# Gel dose of a cluster resist with $f$ condensable sites: a wrong attempt and its repair

## 1. Model and conventions

The gel dose $D_g$ is the dose above which an exposed film contains an infinite network of bonded clusters. The attempt in Section 2 gets it **wrong**; Section 5 gets it right. Both use four premises.

- **Clusters.** The film holds infinitely many identical clusters, each with $f\ge 3$ equivalent sites. All receive the same dose $D$, the incident energy per area.
- **Exposure.** In a dose increment $dD$ each intact site is activated with probability $k\,dD$, independently of the others. The coefficient $k$ is constant and activation is irreversible.
- **Condensation.** After exposure a fraction $c$ of the activated sites, chosen at random, is joined in random pairs. Here $0<c\le 1$, and $c$ does not depend on dose. Each bond uses two activated sites; $c$ counts sites, not bonds.
- **No loops.** A bond followed outward leads to a cluster not met before, so aggregates are trees.

Let $a$ be the activated fraction of sites. The exposure premise gives $da/dD=k(1-a)$ with $a(0)=0$, so

$$a(D)=1-e^{-kD}. \tag{1}$$

A site is bonded with probability $p=ca$. A cluster reached through one bond has $f-1$ sites left, so its mean number of onward bonds is

$$m=(f-1)\,p=b\,a,\qquad b\equiv c\,(f-1). \tag{2}$$

Thus $b$ is the value of the branching number $m$ when every site is activated.

**Setting.** Take a model of a small zinc-oxo cluster under extreme-ultraviolet (EUV) exposure. Its sites are $f=6$ labile carboxylates, and activation means loss of a carboxylate. Assume $k$ = 0.05 cm²/mJ and $c=0.3$, which gives $b=1.50$. Every number below belongs to this model and is not a property of a real resist.

## 2. The wrong attempt

**This attempt is wrong. Its answer is not to be used.**

**Line W1.** The network appears when each bond leads on average to one further bond, $m=1$. The bonded fraction at threshold is $p_g=1/(f-1)=1/5$.

**Line W2.** The bonded fraction is $p=ca$, so the threshold condition reads $c\,(f-1)\,a=1$.

**Line W3.** One site in five is bonded at threshold, so treat the exposure as weak and put $a=1-e^{-kD}\approx kD$.

**Line W4.** Then $c\,(f-1)\,kD=1$, and the gel dose comes out as

$$D_{\rm lin}=\frac{1}{k\,c\,(f-1)}=\frac{1}{kb}\qquad\textbf{(wrong)}. \tag{3}$$

**Wrong answer.** The model film gels at 13.3 mJ/cm². Any loss of condensation efficiency can be made up by dose, since halving $c$ merely doubles $D_{\rm lin}$.

## 3. The symptom

**More sites are activated than exist.** Equation (3) returns a finite dose for every $c>0$. Try an assumed lower efficiency $c=0.15$, for which $b=0.750$.

- Equation (3) announces a gel at 26.7 mJ/cm².
- Line W3 then gives an activated fraction $kD_{\rm lin}=1/b=1.33$, a probability above 1.
- Each cluster would have to lose 8 of its 6 carboxylates.

Activating every site gives $m=b=0.750$, still below 1. The attempt therefore predicts a network in a film that cannot meet its own criterion W1 at any dose.

**The answer fails on substitution.** For $c=0.3$ the fraction $1/b=0.667$ is a permissible probability, so the first check passes. Put $D_{\rm lin}$ back into (1) and (2) instead:

$$m(D_{\rm lin})=b\left(1-e^{-1/b}\right). \tag{4}$$

This equals 0.730, whereas the threshold requires 1. The failure is general. For $y>0$,

$$1-e^{-y}=\int_0^y e^{-t}\,dt<y,$$

and setting $y=1/b$ shows that $m(D_{\rm lin})<1$ for every $b$. A film given the dose (3) has not gelled.

## 4. The faulty line

The fault is in **line W3**. Lines W1 and W2 are correct, and W4 follows from W3.

**The wrong quantity was judged small.** The expansion $1-e^{-y}=y-y^2/2+\dots$ is in powers of $y=kD$. By (1), the value of $y$ at threshold is fixed by the *activated* fraction,

$$a_g=\frac{p_g}{c}=\frac{1}{c\,(f-1)}=\frac1b. \tag{5}$$

Line W3 looked at the *bonded* fraction $p_g$. In the setting $p_g=1/5$, but $a_g=0.667$: more than half the sites must be activated. Small $f$ and small $c$ both raise $a_g$.

**The linear law counts hits instead of sites.** Define a hit as an event that activates an intact site and leaves an activated site unchanged. The exposure premise is equivalent to independent hits with mean number $y=kD$ per site. Their number $n$ has the Poisson distribution

$$P_n=e^{-y}\,\frac{y^n}{n!}.$$

A site is activated if $n\ge1$, so $a=1-P_0$, which is (1). The mean number of repeat hits per site is

$$\sum_{n\ge1}(n-1)P_n=y-\left(1-e^{-y}\right)=kD-a. \tag{6}$$

Line W3 credits each repeat hit with a fresh site. In the rate equation this amounts to dropping the factor $1-a$, the fraction of sites still intact.

## 5. The mended derivation

**Step 1. Size of the aggregates.** Pick a cluster at random. It has on average $fp$ bonded neighbours. With no loops, each further shell multiplies the count by $m$, so shell $n$ holds $fp\,m^{n-1}$ clusters on average. For $m<1$ the geometric series converges, and the mean number of clusters in the aggregate containing the chosen one is

$$S=1+fp\sum_{n\ge1}m^{n-1}=1+\frac{fp}{1-m}=\frac{1+p}{1-m}. \tag{7}$$

The mean size diverges as $m\to1$ from below.

**Step 2. Existence of an infinite network.** Let $u$ be the probability that a given site does not lead outward into an infinite branch. Either the site is unbonded, or it is bonded and none of the $f-1$ other sites of its neighbour leads into an infinite branch. Hence

$$u=g(u),\qquad g(u)\equiv1-p+p\,u^{f-1}. \tag{8}$$

To select the root, let $u_n$ be the probability that no outward path of $n$ bonds starts at the site. Then $u_0=0$ and $u_{n+1}=g(u_n)$. Because $g$ is increasing, the sequence rises to the smallest root of (8) in $[0,1]$.

For $0<p<1$ and $f\ge3$, the function $g$ is strictly convex on this interval, with $g(1)=1$ and $g'(1)=m$. There are two cases.

- If $m\le1$, the curve lies above its tangent at $u=1$. For $u<1$ this gives $g(u)>1-m(1-u)\ge u$. The smallest root is $u=1$, and branches are finite with probability 1.
- If $m>1$, then $g(u)<u$ just below $u=1$, while $g(0)=1-p>0$. A root lies between 0 and 1, and infinite branches have nonzero probability.

A cluster belongs to a finite aggregate when all $f$ of its branches are finite. The gel fraction, the share of clusters in the infinite network, is therefore

$$G=1-u^{f}. \tag{9}$$

It is positive if and only if $m>1$. This is the Flory–Stockmayer criterion, and it confirms line W1.

**Step 3. Conversion to dose.** Keep (1) in full and set $m=1$:

$$b\left(1-e^{-kD_g}\right)=1\quad\Longrightarrow\quad e^{-kD_g}=\frac{b-1}{b}.$$

For $b>1$ the right side lies between 0 and 1. Taking the logarithm gives

$$\boxed{\,D_g=\frac1k\,\ln\frac{c\,(f-1)}{c\,(f-1)-1}\,},\qquad c\,(f-1)>1. \tag{10}$$

Since $m$ rises strictly with dose, $G=0$ for $D\le D_g$ and $G>0$ for $D>D_g$.

**Step 4. The case without a gel.** If $c\,(f-1)\le1$, then $m=b\,(1-e^{-kD})<1$ at every finite dose, and an infinite network never appears. A cluster with six sites needs $c>1/5$. As $b$ falls to 1, the dose (10) diverges logarithmically.

The gel dose $D_g$ turns steeply upward as $c$ falls toward $1/5$, while the wrong dose $D_{\rm lin}$ only approaches 20 mJ/cm² and gives no sign that the gel is about to be lost. The plot shows both doses against $c$ on a logarithmic dose axis, for $f=6$ and $k$ = 0.05 cm²/mJ. The curves draw together as $c$ rises, but $D_{\rm lin}$ stays below $D_g$ throughout and is still 10.4 % short at $c=1$.

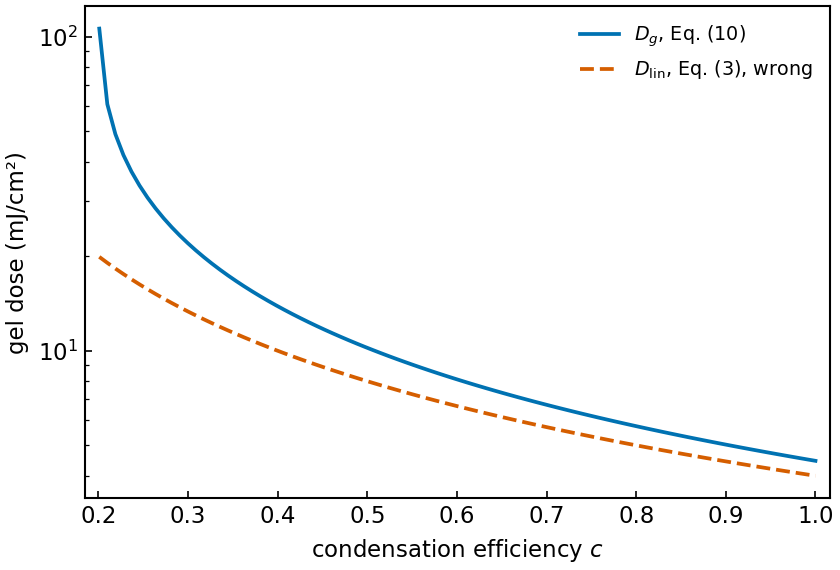

Both symptoms are gone: the activated fraction stays below 1, and $m(D_g)=1$. The result holds under the four premises of Section 1, with no restriction on the size of $kD$.

## 6. Size of the error

**In the setting**, with $f=6$ and $c=0.3$:

- Equation (10) gives $kD_g=1.10$, so $D_g$ = 22.0 mJ/cm².
- The wrong value, 13.3 mJ/cm², falls short by 8.6 mJ/cm², or 39.3 % of $D_g$.
- The dose must be raised above $D_{\rm lin}$ by a factor of 1.65 to reach the threshold.
- At $D_{\rm lin}$ the bonded fraction is 0.146. Equation (7) gives a mean aggregate of 4.24 clusters where the attempt claimed an infinite network.

**In general**, for $b>1$, write $kD_{\rm lin}=a_g$ and $kD_g=-\ln(1-a_g)$. The coefficient $k$ cancels from the ratio:

$$\frac{D_g}{D_{\rm lin}}=\frac{-\ln(1-a_g)}{a_g}=\sum_{n\ge0}\frac{a_g^{\,n}}{n+1}=1+\frac{a_g}{2}+\frac{a_g^2}{3}+\dots \tag{11}$$

All terms are positive. The ratio thus rises strictly with $a_g$, from 1 at $a_g\to0$ to infinity at $a_g\to1$. The wrong formula is the first term of the series for $D_g$.

Define the relative shortfall

$$\varepsilon=1-\frac{D_{\rm lin}}{D_g}=\frac{kD_g-a_g}{kD_g}. \tag{12}$$

By (6), $\varepsilon$ is the share of all hits up to the gel dose that land on sites already activated.

Since $1\le n+1\le2^n$, the series (11) lies between the geometric sums $1/(1-a_g/2)$ and $1/(1-a_g)$. It follows that

$$\frac{a_g}{2}<\varepsilon<a_g. \tag{13}$$

These bounds need no logarithm. In the setting they place the shortfall between 33.3 % and 66.7 %.

**Dependence on $c$ and $f$.** The table keeps $k$ fixed; the site numbers $f=4$, $12$ and $24$ are assumed variants of the model, as are the other values of $c$. Doses are in mJ/cm².

| $f$ | $c$ | $1/b$ | $D_{\rm lin}$ (wrong) | $D_g$ | $\varepsilon$ in % |
|---|---|---|---|---|---|
| 6 | 1 | 0.200 | 4 | 4.46 | 10.4 |
| 6 | 0.5 | 0.400 | 8 | 10.2 | 21.7 |
| 6 | 0.3 | 0.667 | 13.3 | 22.0 | 39.3 |
| 6 | 0.22 | 0.909 | 18.2 | 48.0 | 62.1 |
| 6 | 0.15 | 1.33 | 26.7 | no gel | undefined |
| 4 | 0.3 | 1.11 | 22.2 | no gel | undefined |
| 12 | 0.3 | 0.303 | 6.06 | 7.22 | 16.1 |
| 24 | 0.3 | 0.145 | 2.90 | 3.13 | 7.44 |

Solving (12) for a tolerance of 10 % shows that the linear formula meets it when $a_g<0.193$, that is, when $b>5.18$. A six-site cluster has $b\le5$ and misses this tolerance even at $c=1$. At $c=0.3$ the tolerance requires at least 19 sites.

## 7. What the error carries into

**Refitting $k$ does not remove it.** The ratio (11) differs for different $b$, so no single rescaled $k$ makes (3) correct for two such films. Adjust $k$ until (3) reproduces the gel dose of the six-site film with $c=1$. The adjusted formula then predicts 14.9 mJ/cm² at $c=0.3$, still 32.3 % short.

**The sensitivity to condensation is understated.** Equation (3) gives $d\ln D_{\rm lin}/d\ln c=-1$. Differentiating (10) at fixed $f$ and $k$ gives

$$\frac{d\ln D_g}{d\ln c}=-\frac{1}{(b-1)\,\ln[b/(b-1)]}. \tag{14}$$

In the setting this is −1.82. A small relative change in $c$ produces a relative change in the gel dose 1.82 times as large as the attempt predicts.

**The developed film is misjudged.** Assume a developer that removes every finite aggregate and leaves the network, so that the retained fraction is $G$. For $f=6$ and $m>1$, dividing out the root $u=1$ from (8) leaves

$$p\,(1+u+u^2+u^3+u^4)=1. \tag{15}$$

Solve this for $u$ and insert the result in (9).

- At 18 mJ/cm², between $D_{\rm lin}$ and $D_g$, the linear law gives $p=0.270$ and promises $G=0.625$. The full law gives $p=0.178$, below $1/5$, so the film dissolves completely.
- At 40 mJ/cm², above $D_g$, the full law gives $p=0.259$ and $G=0.568$.
- As $D\to\infty$, $p$ tends to $c$ and $G$ saturates at 0.746. The remaining clusters stay in finite aggregates, because no intact sites are left for further dose to activate.